# Delta-lattice-parameter formula for the interaction parameter

## 1. Statement and conventions

**System.** A ternary alloy of the type InAs$_x$P$_{1-x}$: one cation sublattice, one anion sublattice shared by two anions.

- $x$: arsenide fraction, $0\le x\le 1$.
- $a_0$, $a_1$: lattice parameters of the phosphide ($x=0$) and the arsenide ($x=1$).
- $\Delta a=a_1-a_0$, $\quad \bar a=(a_0+a_1)/2$, $\quad \delta=\Delta a/\bar a$.
- All enthalpies are per mole of formula units, so one mole of anion sites is shared.

**Premises.**

1. Cohesive enthalpy, with separated atoms as zero:
$$h(a)=-K a^{-5/2},\qquad K>0,$$
with the same $K$ for both end members and the alloy.
2. Vegard's law:
$$a(x)=x a_1+(1-x)a_0=\bar a+\left(x-\tfrac12\right)\Delta a .$$
3. Each crystal has its own unstrained lattice parameter. A layer on an InP substrate is thus treated as relaxed, and no coherency strain energy enters $h$.

**Enthalpy of mixing.**
$$\Delta H(x)=h(a(x))-x\,h(a_1)-(1-x)\,h(a_0).$$

The interaction parameter $\Omega$ is defined by the leading term in the mismatch, $\Delta H\simeq\Omega\,x(1-x)$. A positive $\Omega$ means that mixing costs enthalpy.

**Result.**
$$\boxed{\;\Omega=\frac{35}{8}\,\frac{K(\Delta a)^2}{\bar a^{\,9/2}}\;\ge 0\;}$$

The coefficient 35/8 is 4.375 in decimals. $\Omega$ vanishes if and only if $\Delta a=0$.

## 2. Derivation I: Taylor expansion in the lattice parameter

**Idea.** Expand the three enthalpies about the same point, $\bar a$, and combine them.

**Step 1: displacements.** Put $u=\Delta a/2$ and $z=2x-1$. Then
$$a_1=\bar a+u,\qquad a_0=\bar a-u,\qquad a(x)=\bar a+zu .$$

**Step 2: derivatives.** From $h=-Ka^{-5/2}$,
$$h'=\tfrac52Ka^{-7/2},\qquad h''=-\tfrac{35}{4}Ka^{-9/2},\qquad h'''=\tfrac{315}{8}Ka^{-11/2}.$$

**Step 3: collect orders.** The end members carry weights $x=(1+z)/2$ and $1-x=(1-z)/2$.

- Order 0: $h(\bar a)\,[1-x-(1-x)]=0$.
- Order 1: $h'(\bar a)\,u\,[z-x+(1-x)]=h'(\bar a)\,u\,[z-z]=0$.
- Order 2: $\tfrac12h''(\bar a)\,u^2\,[z^2-x-(1-x)]=\tfrac12h''(\bar a)\,u^2\,(z^2-1)$.

The first order cancels because Vegard's law is linear in $x$.

**Step 4: insert.** Since $1-z^2=4x(1-x)$ and $u^2=(\Delta a)^2/4$,
$$\Delta H\simeq-\tfrac12h''(\bar a)(\Delta a)^2\,x(1-x)
=\frac{35}{8}\frac{K(\Delta a)^2}{\bar a^{9/2}}\,x(1-x).$$

The factor multiplying $x(1-x)$ is $\Omega$.

**Step 5: remainder.** Let $M$ be the maximum of $|h'''|$ between $a_0$ and $a_1$. Each of the three expansions has a remainder of at most $M|u|^3/6$. Their weights $1$, $x$ and $1-x$ add to 2, so the total error obeys
$$|\text{error}|\le\frac{M|\Delta a|^3}{24}.$$
It is of third order in the mismatch, which completes the derivation.

**Third-order term.** The next bracket is
$$z^3-x+(1-x)=z^3-z=-4x(1-x)z .$$
Multiplying it by $h'''(\bar a)u^3/6$ gives
$$\Delta H=\Omega\,x(1-x)\left[1-\tfrac34(2x-1)\,\delta+O(\delta^2)\right].$$

For $\Delta a>0$ this term raises the mixing enthalpy on the phosphide-rich side and lowers it on the arsenide-rich side. It vanishes at $x=\tfrac12$.

## 3. Derivation II: superposition of exponentials

**Idea.** Write the power law as a sum of decaying exponentials. Vegard's law then turns the alloy's exponential into a geometric mean of those of the end members. No derivative of $h$ is taken.

**Step 1: integral form.** For $a>0$, the substitution $v=at$ in the gamma function gives
$$a^{-5/2}=\frac{1}{\Gamma(5/2)}\int_0^\infty t^{3/2}e^{-at}\,dt .$$

**Step 2: mixing enthalpy.** Insert this into the three terms of $\Delta H$:
$$\Delta H(x)=\frac{K}{\Gamma(5/2)}\int_0^\infty t^{3/2}D(x,t)\,dt,$$
$$D(x,t)=x\,e^{-a_1t}+(1-x)\,e^{-a_0t}-e^{-a(x)t}.$$

**Step 3: sign at any mismatch.** Let $p=e^{-a_1t}$ and $q=e^{-a_0t}$. By Vegard's law $e^{-a(x)t}=p^xq^{1-x}$, hence
$$D=xp+(1-x)q-p^xq^{1-x}\ge0$$
by the inequality between the weighted arithmetic and geometric means. For $0<x<1$ and $t>0$, equality requires $p=q$, that is $a_0=a_1$. Therefore $\Delta H>0$ for every composition $0<x<1$ and every nonzero mismatch, before any expansion.

**Step 4: small mismatch.** Put $s=t\,\Delta a/2$. Then
$$D=e^{-\bar at}\left[x e^{-s}+(1-x)e^{s}-e^{-(2x-1)s}\right].$$

In the bracket:

- constant terms: $x+(1-x)-1=0$;
- terms in $s$: $-x+(1-x)+(2x-1)=0$;
- terms in $s^2$: $\tfrac12[1-(2x-1)^2]=2x(1-x)$.

So
$$D\simeq 2x(1-x)s^2e^{-\bar at}=\tfrac12x(1-x)(\Delta a)^2\,t^2e^{-\bar at}.$$

**Step 5: integrate.**
$$\Delta H\simeq\frac{K(\Delta a)^2}{2}\,x(1-x)\,\frac{1}{\Gamma(5/2)}\int_0^\infty t^{7/2}e^{-\bar at}\,dt
=\frac{K(\Delta a)^2}{2}\,x(1-x)\,\frac{\Gamma(9/2)}{\Gamma(5/2)}\,\bar a^{-9/2}.$$

The recursion $\Gamma(y+1)=y\,\Gamma(y)$ gives $\Gamma(9/2)/\Gamma(5/2)=\tfrac72\cdot\tfrac52=\tfrac{35}{4}$. Hence
$$\Omega=\frac12\cdot\frac{35}{4}\,\frac{K(\Delta a)^2}{\bar a^{9/2}}=\frac{35}{8}\,\frac{K(\Delta a)^2}{\bar a^{9/2}} .$$

**Step 6: remainder.** For an exponential, $|e^w-1-w-w^2/2|\le|w|^3e^{|w|}/6$. All three exponents in the bracket have magnitude at most $|s|$, and the weights add to 2. The bracket's error is therefore at most $|s|^3e^{|s|}/3$. Since $\bar a-|\Delta a|/2=\min(a_0,a_1)>0$, the integral of this bound converges and is of order $|\Delta a|^3$. The expansion under the integral is justified.

**Midpoint value.** At $x=\tfrac12$ the bracket is $\cosh s-1$. Define $\Omega_{1/2}=4\,\Delta H(\tfrac12)$, the parameter that reproduces the unexpanded midpoint enthalpy:
$$\Omega_{1/2}=\frac{4K}{\Gamma(5/2)}\int_0^\infty t^{3/2}e^{-\bar at}(\cosh s-1)\,dt .$$

The series $\cosh s-1=s^2/2+s^4/24+\dots$ has nonnegative terms, so it may be integrated term by term. The first term gives $\Omega$. The second uses $\Gamma(13/2)/\Gamma(5/2)=\tfrac{11}{2}\cdot\tfrac92\cdot\tfrac72\cdot\tfrac52$. Together,
$$\Omega_{1/2}=\Omega\left[1+\tfrac{33}{64}\delta^2+O(\delta^4)\right]\ge\Omega .$$
The second-order formula is a lower bound on the midpoint parameter.

## 4. What each route assumes

**Both routes**

- The enthalpy depends on composition through $a(x)$ alone, with one common $K$.
- Vegard's law holds; it removes the first-order term in both derivations.
- The crystals are unstrained.
- The second-order formula keeps the leading power of $\Delta a$ at fixed $\bar a$.

**Derivation I**

- It needs $h$ to have a bounded third derivative between $a_0$ and $a_1$. The values of $h$ elsewhere do not enter.
- For any such $h$ it gives $\Omega=-\tfrac12h''(\bar a)(\Delta a)^2$. The power law enters at the last step, through $h''$.
- The sign of $\Omega$ is read from the curvature at one point.

**Derivation II**

- It needs $h$ to be minus a superposition of exponentials $e^{-at}$ with nonnegative weight. The power law with $K>0$ meets this, with weight $Kt^{3/2}/\Gamma(5/2)$.
- In return it gives the sign of $\Delta H$ at finite mismatch, without truncation.

**Why the common $K$ matters.** Let the end members have $K_1=K+\kappa/2$ and $K_0=K-\kappa/2$, and let the alloy interpolate linearly, $K(x)=K+(x-\tfrac12)\kappa$. The terms linear in $\kappa$ alone cancel. The product term is
$$-\tfrac52\,\frac{\kappa\,\Delta a}{\bar a^{7/2}}\left[\tfrac14-\left(x-\tfrac12\right)^2\right]
=-\tfrac52\,\frac{\kappa\,\Delta a}{\bar a^{7/2}}\,x(1-x).$$

To second order in $\kappa$ and $\Delta a$ together,
$$\Omega_\kappa=\frac{35}{8}\frac{K(\Delta a)^2}{\bar a^{9/2}}-\frac52\frac{\kappa\,\Delta a}{\bar a^{7/2}} .$$

For $\Delta a>0$ this is negative when $\kappa/K>\tfrac74\delta$. The statement $\Omega\ge0$ thus rests on the common $K$ as well as on the power law.

## 5. Numbers for a model arsenide–phosphide alloy

**Inputs.** The alloy is a model of the InAs$_x$P$_{1-x}$ type; its results are not data for the real alloy.

- Assumed lattice parameters: $a_0$ = 5.9 Å and $a_1$ = 6.1 Å.
- $K=E_r a_r^{5/2}$, with reference length $a_r$ = 1 Å and assumed $E_r$ = 5 × 10⁷ J/mol.

In these variables
$$\Omega=\frac{35}{8}E_r\,\frac{(\Delta a/a_r)^2}{(\bar a/a_r)^{9/2}} .$$

**Interaction parameter.** The mean lattice parameter is 6.00 Å and the relative mismatch $\delta$ is 0.0333. This gives

- $\Omega$ = 2756 J/mol from the second-order formula;
- $\Omega_{1/2}$ = 2758 J/mol from the unexpanded midpoint enthalpy.

**Composition dependence** (all enthalpies in J/mol):

| $x$ | unexpanded $\Delta H$ | $\Omega x(1-x)$ | with third-order term |
|---|---|---|---|
| 1/4 | 523.6 | 516.8 | 523.3 |
| 1/2 | 689.5 | 689.1 | 689.1 |
| 3/4 | 510.7 | 516.8 | 510.3 |

The unexpanded values at 1/4 and 3/4 differ, as the third-order term requires for $\Delta a>0$.

The unexpanded ratio $\Delta H/[x(1-x)]$ falls steadily from the phosphide-rich to the arsenide-rich side and crosses the constant $\Omega$ close to $x=\tfrac12$; the third-order term reproduces nearly all of this slope. The ratio is plotted against $x$ for the model alloy, with $a_0$ = 5.9 Å, $a_1$ = 6.1 Å and $E_r$ = 5 × 10⁷ J/mol held fixed.

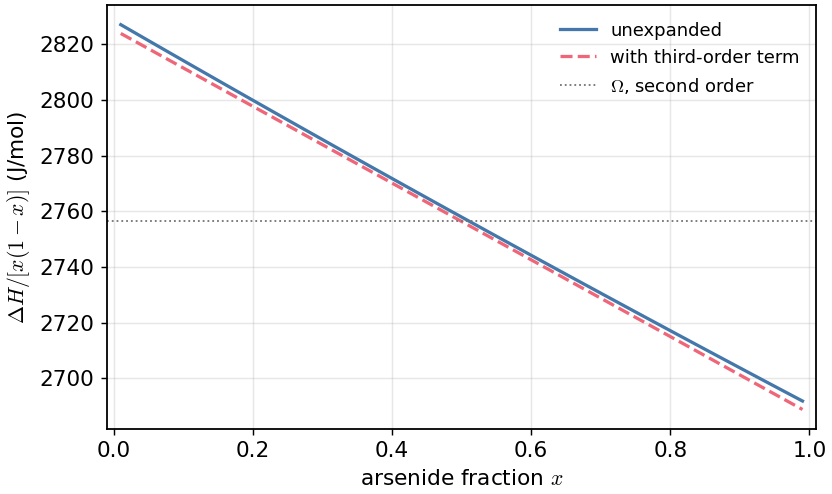

## 6. Use in a miscibility estimate

**Added premise.** The two anions are distributed at random on their sublattice, and $\Omega$ does not depend on $x$ or $T$. The Gibbs energy of mixing per mole of formula units is
$$\Delta G=\Omega x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].$$

Its curvature is
$$\frac{\partial^2\Delta G}{\partial x^2}=-2\Omega+\frac{RT}{x(1-x)} .$$

The second term is smallest at $x=\tfrac12$, where it equals $4RT$. The curvature is therefore positive at every composition if $T>T_c$, with
$$T_c=\frac{\Omega}{2R}=\frac{35}{16}\,\frac{K(\Delta a)^2}{R\,\bar a^{9/2}} .$$

Above $T_c$ there is no miscibility gap. Below $T_c$ the curvature is negative at the midpoint, and a gap exists.

For the model alloy $T_c$ is 166 K. A growth temperature of 900 K lies above it, so the model predicts no miscibility gap during growth.

**Which mismatch enters.** $\Delta a$ is the difference between the two end members. It is not the difference between layer and substrate. On a substrate with lattice parameter $a_0$, the relaxed layer differs by
$$a(x)-a_0=x\,\Delta a .$$
Putting this difference in place of $\Delta a$, with $\bar a$ unchanged, multiplies $\Omega$ by $x^2$. At $x$ = 0.4 the factor is 0.16.

**Which mean enters.** Replacing $\bar a$ by $a_0$ in the denominator multiplies $\Omega$ by
$$\left(1-\frac{\delta}{2}\right)^{-9/2}=1+\frac94\delta+O(\delta^2).$$
For the model alloy this factor is 1.079. The change in $\Omega$ is of third order in $\Delta a$, so the leading term is unaffected. With the arithmetic mean, the correction at $x=\tfrac12$ starts at relative order $\delta^2$, as the midpoint series shows.